## Capture of mobile defects behind an advancing surface

Ion bombardment creates mobile point defects beneath the surface of a growing crystal. Some diffuse back to the surface and vanish there; the others are buried. The problems below derive the buried density and apply it to interstitials in a model silicon layer.

**Conventions and premises.** The solid is semi-infinite and varies along one direction. The depth $z\ge 0$ is measured inward from the instantaneous surface, which advances outward at constant speed $u>0$ relative to the crystal. Defects are created at the rate $g(z)\ge 0$ per volume and time, a continuous function fixed relative to the surface, with finite total

$$G=\int_0^\infty g(z)\,dz .$$

They diffuse with a uniform constant $D$, without recombination, clustering or trapping. The surface absorbs every defect that reaches it.

### Problem 1: The balance in the frame of the surface

Find the steady equation for the defect density $c(z)$, its boundary conditions, and the flux relative to the surface.

**Solution.** Let $x$ be a coordinate fixed in the crystal, pointing inward, with the surface at $x=0$ when $t=0$. At time $t$ the surface is at $x=-ut$, so a crystal plane at $x$ has depth $z=x+ut$. In the crystal frame the density obeys

$$\left.\frac{\partial c}{\partial t}\right|_x=D\frac{\partial^2c}{\partial x^2}+g(x+ut).$$

Changing variables gives $\partial_t|_x=\partial_t|_z+u\,\partial_z$ and $\partial_x=\partial_z$. Hence

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}-u\frac{\partial c}{\partial z}+g(z).$$

Growth therefore appears as a drift of the defects toward larger depth. In the steady state

$$Dc''-uc'+g=0,\qquad c(0)=0,\qquad c\ \text{bounded as}\ z\to\infty .$$

The condition at $z=0$ expresses perfect absorption. The inward flux relative to the surface is

$$J=uc-Dc',\qquad J'=g .$$

At the surface $J(0)=-Dc'(0)$, so the capture rate per area is $Dc'(0)$.

These conditions fix the solution. The difference of two solutions satisfies the equation with $g=0$ and has the form $A+Be^{uz/D}$. Boundedness requires $B=0$, and the condition at the surface then requires $A=0$.

### Problem 2: Defects created in a single plane

Let $\Phi_s$ defects per area and time be created at depth $s$. Find the density on both sides of this plane and the fraction that is captured.

**Solution.** Away from the plane, $Dc''-uc'=0$. The surface condition and boundedness give

$$c(z)=B\left(e^{uz/D}-1\right)\ (z<s),\qquad c(z)=A\ (z>s).$$

The density is continuous at $s$, so $A=B(e^{us/D}-1)$. On the shallow side the flux is

$$J=uB\left(e^{uz/D}-1\right)-uBe^{uz/D}=-uB,$$

and on the deep side it is $uA$. The source sets the difference of the two:

$$uA+uB=\Phi_s .$$

Inserting the continuity condition gives $uBe^{us/D}=\Phi_s$, and therefore

$$B=\frac{\Phi_s}{u}e^{-us/D},\qquad A=\frac{\Phi_s}{u}\left(1-e^{-us/D}\right).$$

The flux toward the surface is $uB$. The captured and buried fractions are

$$P_{\rm cap}(s)=e^{-us/D},\qquad P_{\rm bur}(s)=1-e^{-us/D}.$$

The length $D/u$ sets the scale: a defect created at the depth $D/u$ is captured with probability $1/e$.

### Problem 3: The fate of one defect in time

A single defect is created at depth $s$ at $t=0$. Obtain its capture probability from the time-dependent equation, and find the mean time to capture among the defects that are captured.

**Solution.** The probability density $p(z,t)$ obeys $\partial_tp=D\,\partial_z^2p-u\,\partial_zp$ with $p(0,t)=0$. Combine the drifting Gaussian that starts at $s$ with an image that starts at $-s$:

$$p=\frac{1}{\sqrt{4\pi Dt}}\left[e^{-(z-s-ut)^2/4Dt}-e^{-us/D}\,e^{-(z+s-ut)^2/4Dt}\right].$$

Each Gaussian solves the equation. At $z=0$ the identity $(s+ut)^2=(s-ut)^2+4sut$ makes the two terms cancel. As $t\to0$ the image term is concentrated at $-s$, outside the solid, so the required initial condition holds.

The survival probability is the integral of $p$ over $z>0$. The Gaussian centres lie at $ut+s$ and $ut-s$, while both widths are $\sqrt{2Dt}$. Since $ut/\sqrt{2Dt}\to\infty$, the whole weight of each Gaussian ends up in $z>0$, and

$$\lim_{t\to\infty}\int_0^\infty p\,dz=1-e^{-us/D}.$$

This agrees with Problem 2.

The probability of capture per time is the flux into the surface,

$$f(t)=D\left.\frac{\partial p}{\partial z}\right|_{0}=\frac{s}{\sqrt{4\pi Dt^3}}\,e^{-(s+ut)^2/4Dt},\qquad \int_0^\infty f\,dt=e^{-us/D}.$$

Differentiate the last equation with respect to $u$. Because $\partial f/\partial u=-(s+ut)f/(2D)$,

$$\frac{1}{2D}\int_0^\infty(s+ut)f\,dt=\frac{s}{D}\,e^{-us/D}.$$

Division by $e^{-us/D}$ gives $s+u\langle t\rangle=2s$, where the average runs over captured defects. Thus

$$\langle t\rangle=\frac{s}{u}.$$

The mean time to capture does not depend on $D$. During this time the surface advances by a distance equal to the initial depth $s$.

### Problem 4: An arbitrary creation profile

Find $c(z)$ for a general $g(z)$ and the density $c_\infty$ left far behind the surface.

**Solution.** The equation is linear, so the plane-source solutions add with $\Phi_s=g(s)\,ds$. Planes shallower than $z$ contribute their plateau, and deeper planes contribute their rising part:

$$c(z)=\frac1u\int_0^z g(s)\left(1-e^{-us/D}\right)ds+\frac{e^{uz/D}-1}{u}\int_z^\infty g(s)\,e^{-us/D}ds .$$

To verify this, differentiate. The terms from the integration limits cancel, leaving

$$c'(z)=\frac{e^{uz/D}}{D}\int_z^\infty g(s)\,e^{-us/D}ds,\qquad c''=\frac uD\,c'-\frac gD .$$

The second relation is the steady balance.

For $s\ge z$ the factor $(e^{uz/D}-1)e^{-us/D}$ is at most 1. The second term of $c(z)$ is therefore at most $(1/u)\int_z^\infty g\,ds$, which vanishes as $z\to\infty$. The first term gives

$$\boxed{\,c_\infty=\frac1u\int_0^\infty g(z)\left[1-e^{-uz/D}\right]dz\,}$$

This is the frozen-in density. The defects may still move at large depth, but their density there is uniform, so diffusion no longer changes it. The capture rate follows from $c'(0)$:

$$Dc'(0)=\int_0^\infty g(z)\,e^{-uz/D}dz .$$

Adding $uc_\infty$ to it gives $G$, so every created defect is accounted for.

### Problem 5: Fast and slow diffusion

Assume that the moments $M_1=\int_0^\infty zg\,dz$ and $M_2=\int_0^\infty z^2g\,dz$ are finite. Bound $c_\infty$ and find its limiting forms at fixed $g$ and $u$.

**Solution.** Integrating $e^{-y}\le1$ from 0 to $x\ge0$ gives $1-e^{-x}\le x$. Integrating once more gives $x-1+e^{-x}\le x^2/2$. Together,

$$x-\frac{x^2}{2}\le1-e^{-x}\le x .$$

Set $x=uz/D$, multiply by $g/u$ and integrate:

$$\frac{M_1}{D}-\frac{uM_2}{2D^2}\le c_\infty\le\frac{M_1}{D}.$$

As $D\to\infty$, the product $Dc_\infty$ tends to $M_1$. The leading form for fast diffusion is thus

$$c_\infty\simeq\frac1D\int_0^\infty z\,g(z)\,dz ,$$

which does not contain the growth speed. The buried fraction of a defect created at $z$ is then $uz/D$ to leading order, and this factor $u$ cancels the $1/u$ that converts a buried flux into a density.

As $D\to0$, the bracket in the boxed result tends to 1 for every $z>0$ and never exceeds 1. By dominated convergence $c_\infty\to G/u$. The same bound on the bracket gives $c_\infty\le G/u$ for every $D$.

### Problem 6: Interstitials during ion-assisted silicon epitaxy

A model silicon layer grows at 0.1 nm/s under an ion flux of 10¹³ cm⁻² s⁻¹. Each ion is assumed to leave 0.1 mobile interstitials, distributed as

$$g(z)=G\,\frac{z}{\lambda^2}\,e^{-z/\lambda},\qquad G=\nu\Phi,$$

where $\nu$ is the number of interstitials per ion, $\Phi$ is the ion flux, and the length $\lambda$ is assumed to be 0.5 nm. The effective diffusivity is assumed to follow $D=D_0e^{-E/k_BT}$, with assumed values $D_0=$ 10⁻³ cm²/s and $E=$ 1.4 eV. Find the frozen-in density at 500 K, 600 K and 700 K.

**Solution.** Define $\kappa=u\lambda/D$ and substitute $y=z/\lambda$. The captured fraction of all interstitials is

$$\int_0^\infty y\,e^{-(1+\kappa)y}\,dy=\frac{1}{(1+\kappa)^2},$$

so that

$$c_\infty=\frac{G}{u}\left[1-\frac{1}{(1+\kappa)^2}\right].$$

The first moment is $M_1=2\lambda G$: the mean creation depth is $2\lambda$, here 1 nm. The fast-diffusion form is $2\lambda G/D$. The upper bound $G/u$ is 1.00 × 10²⁰ cm⁻³.

| $T$ (K) | $D$ (nm²/s) | $\kappa$ | captured fraction | $c_\infty$ (cm⁻³) | $2\lambda G/D$ (cm⁻³) |
|---|---|---|---|---|---|
| 500 | 7.74 × 10⁻⁴ | 64.6 | 2.32 × 10⁻⁴ | 1.00 × 10²⁰ | 1.29 × 10²² |
| 600 | 0.174 | 0.287 | 0.603 | 3.97 × 10¹⁹ | 5.75 × 10¹⁹ |
| 700 | 8.33 | 0.00601 | 0.988 | 1.19 × 10¹⁸ | 1.20 × 10¹⁸ |

At 500 K the fast-diffusion form exceeds the bound $G/u$, whereas the full result lies below this bound by 0.023 percent. At 700 K the fast-diffusion form lies above the full result by 0.90 percent. These densities belong to the model with its assumed parameters.

The full frozen-in density is compared with the fast-diffusion form $2\lambda G/D$ and the bound $G/u$ as the temperature varies, at a fixed growth speed of 0.1 nm/s, an ion flux of 10¹³ cm⁻² s⁻¹ and $\lambda=$ 0.5 nm, with $\nu$, $D_0$ and $E$ also unchanged. The full result follows the bound at low temperature and bends over to the fast-diffusion form at high temperature. The two limiting forms cross at 588 K, where the full result lies below both.

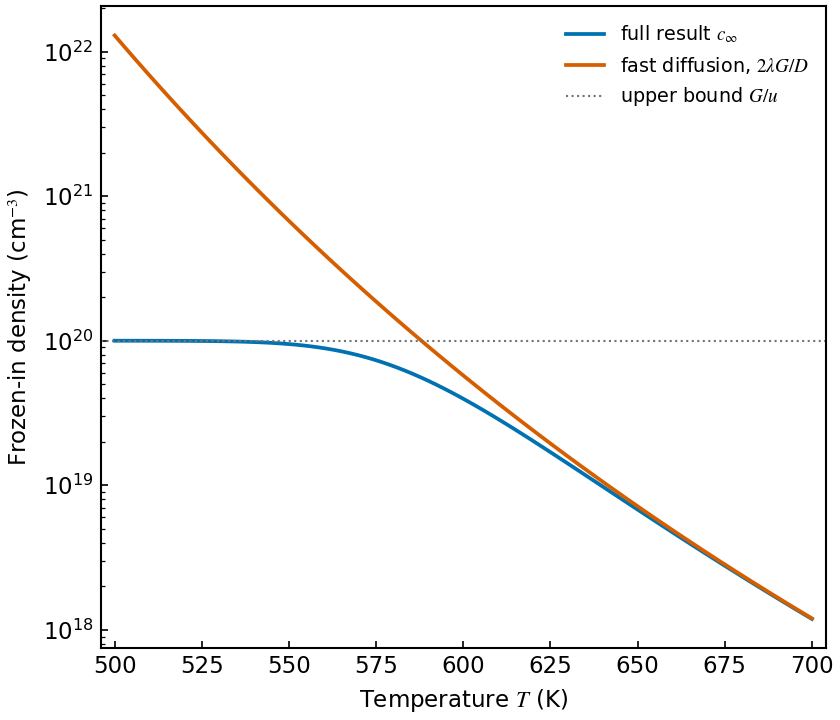

### Problem 7: Temperature for a prescribed density

For the same model, find the lowest temperature at which the frozen-in density does not exceed $c_*=$ 10¹⁷ cm⁻³. Then find how the density changes if the growth speed is doubled at that temperature with the ion flux unchanged.

**Solution.** For each $z>0$ the buried fraction $1-e^{-uz/D}$ falls as $D$ rises, and $D$ rises with temperature. The density therefore falls with temperature, and the limit is reached where $c_\infty=c_*$. With the allowed buried fraction $\eta=uc_*/G$, which is 0.00100, the result of Problem 6 gives

$$\kappa_*=\frac{1}{\sqrt{1-\eta}}-1,\qquad D_*=\frac{u\lambda}{\kappa_*},\qquad T_*=\frac{E}{k_B\ln(D_0/D_*)}.$$

The required diffusivity is 99.9 nm²/s, and the lowest temperature is 783.9 K.

The bound $c_\infty\le2\lambda G/D$ supplies a sufficient condition without $u$: $D=2\lambda G/c_*$ keeps the density within the limit. The corresponding temperature is higher than $T_*$ by 0.028 K.

Doubling the growth speed replaces $u$ by $2u$ and $\kappa_*$ by $2\kappa_*$. The ratio of the new density to the old is

$$\frac{1-(1+2\kappa_*)^{-2}}{2\left[1-(1+\kappa_*)^{-2}\right]},$$

which equals 0.99925. The surface leaves each interstitial behind twice as fast, so nearly twice the fraction is buried, but these interstitials are spread over twice the thickness of new crystal.